# Planar channelling radiation in a harmonic continuum potential

## Model and conventions

A positron is *planar channelled* when the repulsion of two neighbouring atomic planes keeps it oscillating between them as it crosses a crystal wafer. In the continuum model its potential energy is averaged along the planes and becomes a function of the distance $x$ from the middle of the channel. We take

$$U(x)=\frac{4U_0x^2}{d^2},\qquad |x|\le \frac d2, \tag{1}$$

repeated with the plane spacing $d$. The barrier at each plane has height $U_0$. The coordinate $s$ runs along the planes in the direction of travel, and the orbit lies in the $x$–$s$ plane.

Units are SI and frequencies are angular. The positron has mass $m$, charge $e$ and energy $E=\gamma mc^2$, rest energy included. The fine-structure constant is $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$. Four premises hold throughout:

1. The beam is fast and the well is shallow: $\gamma\gg1$ and $U_0\ll E$. We work to leading order in $1/\gamma$ and $U_0/E$.
2. The treatment is classical. The well holds many quantum levels, and photon energies are small compared with $E$, so recoil is dropped.
3. Collisions with electrons and vibrating nuclei are left out, and the radiation does not act back on the orbit.
4. The wafer is many oscillation periods thick, and the radiation propagates as in vacuum.

## Problem 1. The orbit and the critical angle

Find the frequency of the transverse motion and the largest angle to the planes at which an entering positron can be trapped.

**Solution.** The potential does not depend on $s$, so the momentum $p_s$ is conserved. So is the total energy, which for small $p_x$ expands as

$$\sqrt{E_s^2+p_x^2c^2}+U(x)\simeq E_s+\frac{p_x^2c^2}{2E_s}+U(x),\qquad E_s=\sqrt{m^2c^4+p_s^2c^2}.$$

For a trapped positron $E_s$ differs from $E$ by an amount of order $U_0$. By premise 1 we may put $E_s=\gamma mc^2$ in the denominator, which leaves the conserved transverse energy

$$E_\perp=\frac{p_x^2}{2\gamma m}+\frac{4U_0x^2}{d^2}.$$

This describes an oscillator of mass $\gamma m$ and spring constant $8U_0/d^2$. With a suitable time origin,

$$x=a\sin\omega_0t,\qquad \omega_0=\frac2d\sqrt{\frac{2U_0}{\gamma m}}. \tag{2}$$

The frequency is independent of the amplitude $a$.

A positron entering at position $x_0$ and at a small angle $\psi$ to the planes has $p_x=\gamma mc\,\psi$, hence $E_\perp=E\psi^2/2+U(x_0)$. It is trapped if $E_\perp<U_0$. The allowed angle is largest for entry at $x_0=0$, which defines the critical angle

$$\psi_c=\sqrt{\frac{2U_0}{E}}. \tag{3}$$

In terms of this angle $\omega_0=2c\psi_c/d$, and one oscillation takes a path length $\lambda_0=2\pi c/\omega_0=\pi d/\psi_c$.

The steepest slope of the orbit is $a\omega_0/c$. We measure it in units of $1/\gamma$ by the parameter

$$K=\frac{\gamma a\omega_0}{c}=\frac{2a}{d}\,K_c,\qquad K_c=\gamma\psi_c. \tag{4}$$

Since $a<d/2$, trapped orbits have $0\le K<K_c$.

## Problem 2. The emitted frequencies

Find the frequencies that reach a distant observer at a small angle $\theta$ to the $s$ axis, for any $K$. How does the forward frequency scale with $\gamma$ when $K\ll1$?

**Solution.** Along the orbit $\gamma$ changes by a fraction of at most $U_0/E$, so we treat it as constant. The transverse velocity is $v_x=(cK/\gamma)\cos\omega_0t$, and the longitudinal velocity is

$$\frac{v_s}{c}=\sqrt{1-\frac1{\gamma^2}-\frac{v_x^2}{c^2}}\simeq1-\frac{1+K^2\cos^2\omega_0t}{2\gamma^2}. \tag{5}$$

Its average over a period is $\bar\beta=1-(1+K^2/2)/(2\gamma^2)$.

During one period $T=2\pi/\omega_0$ the positron moves closer to the observer by $\bar\beta cT\cos\theta$. The received field therefore repeats after the time $T(1-\bar\beta\cos\theta)$, and its spectrum consists of harmonics $n=1,2,\dots$ of that repetition rate. With $\cos\theta\simeq1-\theta^2/2$,

$$\omega_n(\theta)=\frac{n\omega_0}{1-\bar\beta\cos\theta}\simeq\frac{2\gamma^2n\omega_0}{1+K^2/2+\gamma^2\theta^2}. \tag{6}$$

Each harmonic has its highest frequency at $\theta=0$. For $K\ll1$ the fundamental reaches

$$\omega_{\max}=2\gamma^2\omega_0=\frac4d\sqrt{\frac{2U_0}{m}}\;\gamma^{3/2}. \tag{7}$$

The exponent $3/2$ combines the Doppler factor $\gamma^2$ with the factor $\gamma^{-1/2}$ from the oscillator mass $\gamma m$.

## Problem 3. The dipole spectrum

For $K\ll1$, find the photon emission rate, the mean radiated power and the distribution of that power over $z=\omega/\omega_{\max}$. Under what condition does the result hold for every trapped positron?

**Solution.** Go to the frame that moves along $s$ with the mean velocity, and mark its quantities with primes. For $K\ll1$ its Lorentz factor is $\gamma$. The amplitude $a$ is unchanged by the transformation, and the frequency becomes $\omega'=\gamma\omega_0$. By (5) the oscillation along $s$ is of order $K^2$, and we drop it.

In this frame the peak speed is $a\omega'=Kc$, and the amplitude times the emitted wave number is $a\omega'/c=K$. Thus $K\ll1$ makes the source both slow and small compared with the wavelength, so it radiates as an electric dipole.

**Rate.** Larmor's formula, averaged over a period, gives

$$P'=\frac{e^2a^2\omega'^4}{12\pi\varepsilon_0c^3}=\frac13\alpha\hbar K^2\omega'^2.$$

Dividing by the photon energy $\hbar\omega'$, and by $\gamma$ for time dilation, gives the number of photons per unit laboratory time:

$$\dot N=\frac{P'}{\gamma\hbar\omega'}=\frac13\alpha K^2\omega_0.$$

**Angles.** Let $\mu=\cos\theta'$, with $\theta'$ measured from the $s$ axis, and measure the azimuth $\phi'$ from the $x$ axis. The normalised pattern of a dipole along $x$, integrated over azimuth, is

$$\int_0^{2\pi}\frac{3}{8\pi}\left[1-(1-\mu^2)\cos^2\phi'\right]d\phi'=\frac38(1+\mu^2).$$

**Frequencies.** A photon emitted in the direction $\mu$ has the laboratory frequency $\omega=\gamma\omega'(1+\bar\beta\mu)\simeq\gamma^2\omega_0(1+\mu)$. Hence $\mu=2z-1$ and $d\mu=2\,dz$, so that

$$\frac{d\dot N}{dz}=\frac32\,\dot N\,(1-2z+2z^2),\qquad 0\le z\le1.$$

This distribution is symmetric about $z=1/2$, so the mean photon energy is $\hbar\omega_{\max}/2$. The mean laboratory power is

$$P=\frac12\hbar\omega_{\max}\dot N=\frac13\alpha\hbar K^2\gamma^2\omega_0^2. \tag{8}$$

Weighting each photon with its energy $z\hbar\omega_{\max}$ gives the dipole spectrum

$$\frac1P\frac{dP}{dz}=3z\,(1-2z+2z^2),\qquad 0\le z\le1. \tag{9}$$

Its integral is 1. Its slope, $3(1-4z+6z^2)$, is positive throughout, so the spectrum rises to the value 3 at the edge $z=1$ and ends there. The upper half of the frequency range carries $25/32$ of the power.

Neither $\omega_{\max}$ nor the shape (9) depends on the amplitude. By (4), all trapped positrons share this spectrum when the **dipole condition** holds:

$$K_c=\gamma\psi_c=\sqrt{\frac{E}{E_*}}\ll1,\qquad E_*=\frac{(mc^2)^2}{2U_0}. \tag{10}$$

The condition limits the beam energy from above and does not involve the plane spacing.

## Problem 4. Departures from the dipole result

For arbitrary $K$, find (a) the shift of the forward fundamental, (b) the forward intensity of the third harmonic relative to the first and (c) the total power.

**Solution.** (a) By (6), the forward fundamental $\omega_f=\omega_1(0)$ and its fractional shift below the dipole edge are

$$\omega_f=\frac{\omega_{\max}}{1+K^2/2},\qquad \delta=1-\frac{\omega_f}{\omega_{\max}}=\frac{K^2}{2+K^2}. \tag{11}$$

The emitted frequency thus depends on the amplitude, although $\omega_0$ does not.

(b) On the axis, the Liénard–Wiechert radiation field is proportional to $d^2x/d\tau^2$, where $\tau=t-s/c$ is the arrival time up to a constant. Put $\varphi=\omega_0t$ and $\eta=\omega_f\tau$. Integrating $d\tau/dt=1-v_s/c$ with (5) gives

$$\eta=\varphi+\xi\sin2\varphi,\qquad \xi=\frac{K^2}{2(2+K^2)}.$$

The displacement $x=a\sin\varphi$ is odd and periodic in $\eta$, so we write $x=\sum_n b_n\sin n\eta$. One integration by parts turns the Fourier coefficient into

$$b_n=\frac{a}{n\pi}\int_0^{2\pi}\cos\varphi\,\cos(n\varphi+n\xi\sin2\varphi)\,d\varphi.$$

For even $n$ the integrand changes sign under $\varphi\to\varphi+\pi$, so $b_n=0$. For odd $n$, write the product of cosines as a sum and use the integral for the Bessel function $J_k$ of integer order,

$$\int_0^{2\pi}\cos(2k\varphi+y\sin2\varphi)\,d\varphi=2\pi(-1)^kJ_k(y).$$

With $k=(n-1)/2$ the result is

$$b_n=(-1)^k\,\frac an\left[J_k(n\xi)-J_{k+1}(n\xi)\right].$$

The two time derivatives multiply each coefficient by $n^2\omega_f^2$ in magnitude. The forward power per solid angle $I_n$ is therefore proportional to $n^4b_n^2$, and

$$\frac{I_3}{I_1}=9\left[\frac{J_1(3\xi)-J_2(3\xi)}{J_0(\xi)-J_1(\xi)}\right]^2. \tag{12}$$

For small $K$ this ratio tends to $K^4(9/8)^2$, so the third harmonic disappears in the dipole limit.

(c) For a force $F$ along $x$, Liénard's formula gives the instantaneous power

$$P(t)=\frac{e^2\gamma^2F^2}{6\pi\varepsilon_0m^2c^3}\left(1-\frac{v_x^2}{c^2}\right).$$

Here $v_x^2/c^2\le\psi_c^2=2U_0/E$, which premise 1 lets us drop. Inserting $F=-\gamma m\omega_0^2x$ and the average $\langle x^2\rangle=a^2/2$ gives $P=e^2\gamma^4\omega_0^4a^2/(12\pi\varepsilon_0c^3)$. By (4) this equals (8), so the total power (8) holds without the dipole condition.

## Problem 5. A dipole test for a whole beam

A beam enters parallel to the planes and illuminates the channel uniformly. Say that a positron passes the dipole test if its shift $\delta$ does not exceed a tolerance $\delta_0$. Find the highest energy at which all positrons pass. Above that energy, find the fraction that passes and its share of the power.

**Solution.** Solving (11) for $K$ shows that a positron passes if $K\le K_0$, where

$$K_0=\sqrt{\frac{2\delta_0}{1-\delta_0}}.$$

All positrons pass if $K_c\le K_0$. By (10) this means $E\le E_0=K_0^2E_*$.

At $\psi=0$ the amplitude equals the entry distance $|x_0|$, so $K$ is uniformly distributed between 0 and $K_c$. The power (8) is proportional to $K^2$, whose beam average is $K_c^2/3$. The mean power per positron is therefore one third of that on the limiting orbit $a=d/2$.

For $E>E_0$, the fraction $f_N$ of positrons that pass and their share $f_P$ of the power are

$$f_N=\frac{K_0}{K_c},\qquad f_P=\frac{\int_0^{K_0}K^2\,dK}{\int_0^{K_c}K^2\,dK}=\left(\frac{K_0}{K_c}\right)^3. \tag{13}$$

## Problem 6. Positrons of 6.7 GeV in a model silicon (110) channel

A beam of 6.7 GeV positrons enters a wafer of thickness $L$ = 100 µm as in Problem 5. Model the silicon (110) channel by (1), with an assumed spacing $d$ = 0.2 nm and an assumed barrier $U_0$ = 20 eV. All numbers below belong to this model. Find the dipole edge and test the dipole condition with the tolerance $\delta_0$ = 5%.

**Solution.** With $mc^2$ = 0.511 MeV, equations (2), (3), (7) and (10) give:

| Quantity | Value |
|---|---|
| Lorentz factor $\gamma$ | 1.31 × 10⁴ |
| Critical angle $\psi_c$ | 7.73 × 10⁻⁵ rad |
| Level spacing $\hbar\omega_0$ | 0.152 eV |
| Period length $\lambda_0$ | 8.13 µm |
| Dipole edge $\hbar\omega_{\max}$ | 52.4 MeV |
| Energy scale $E_*$ | 6.53 GeV |
| Dipole parameter $K_c=\gamma\psi_c$ | 1.01 |

Since $\gamma\psi_c$ is close to 1, **the dipole condition is not met**. Equations (8), (11) and (12) show the consequences for three amplitudes. The last column is the energy radiated in crossing the wafer.

| $2a/d$ | $K$ | $\hbar\omega_f$ (MeV) | $\delta$ (%) | $I_3/I_1$ | $PL/c$ (MeV) |
|---|---|---|---|---|---|
| 1/4 | 0.253 | 50.8 | 3.11 | 0.00485 | 0.316 |
| 1/2 | 0.507 | 46.5 | 11.4 | 0.0632 | 1.26 |
| 1 | 1.01 | 34.6 | 33.9 | 0.502 | 5.06 |

Across the beam, the forward fundamental spreads from 34.6 MeV up to the dipole edge at 52.4 MeV. On the limiting orbit the third harmonic lies at 104 MeV, above the edge at which the spectrum (9) ends.

The beam energy $E$ is varied in the figure, at fixed $d$ = 0.2 nm and $U_0$ = 20 eV, to compare the forward fundamental (11) for the three amplitudes of the table with the dipole edge (7). Up to $E_0$ every orbit follows the $\gamma^{3/2}$ law to within the tolerance of 5%, while at higher energies the curves fan out, the largest amplitude falling furthest below the edge. At $E_*$, just under the energy of our beam, $K_c=1$ and the fundamental of the limiting orbit has only $2/3$ of the edge frequency.

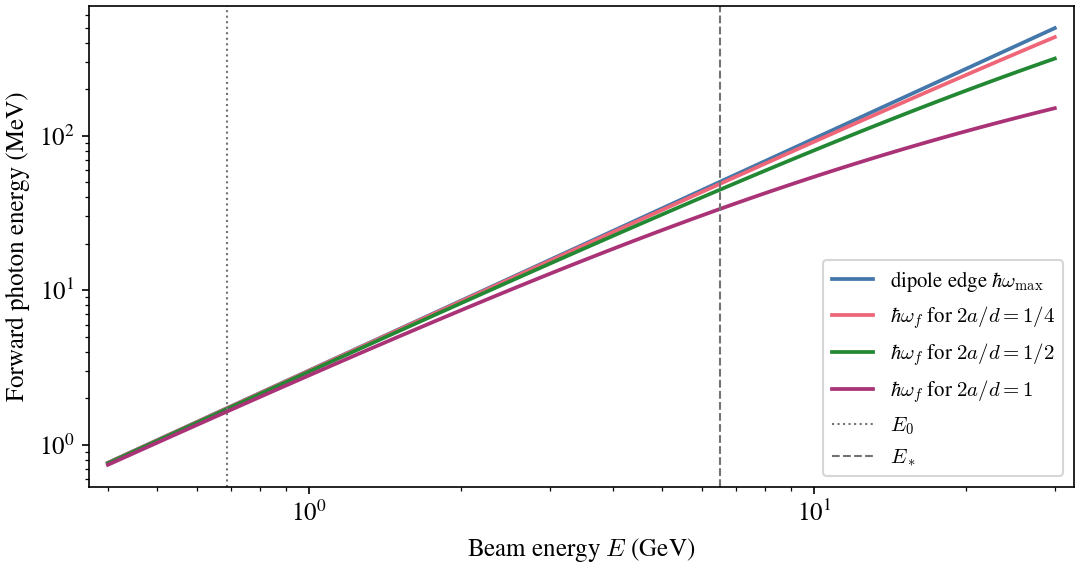

**The size conditions in the premises.** The ratio $U_0/E$ is 3.0 × 10⁻⁹, and the well holds about $U_0/\hbar\omega_0$ = 130 levels. A third-harmonic photon from the limiting orbit takes 1.6% of the beam energy, and the energy radiated on that orbit is 0.075% of $E$. The wafer is 12.3 periods thick. These conditions are met, while the absence of collisions and refraction remains an assumption of the model.

**The beam test.** The tolerance gives $K_0$ = 0.324. By (13), 32.0% of the positrons pass, and they emit 3.3% of the power. For all of them to pass at this beam energy, the barrier would have to be no higher than $U_0(K_0/K_c)^2$ = 2.05 eV, whatever the spacing. With the assumed barrier, all pass up to $E_0$ = 687 MeV, where the $\gamma^{3/2}$ law puts the edge at 1.72 MeV.

At 6.7 GeV the model therefore keeps its critical angle (3), its oscillation frequency (2) and its total power (8), which gives a beam-averaged radiated energy of 1.69 MeV per positron. The dipole spectrum (9) applies to the orbits with $K\ll1$, and the emitted frequencies of the full beam follow from (6) with the term $K^2/2$ retained.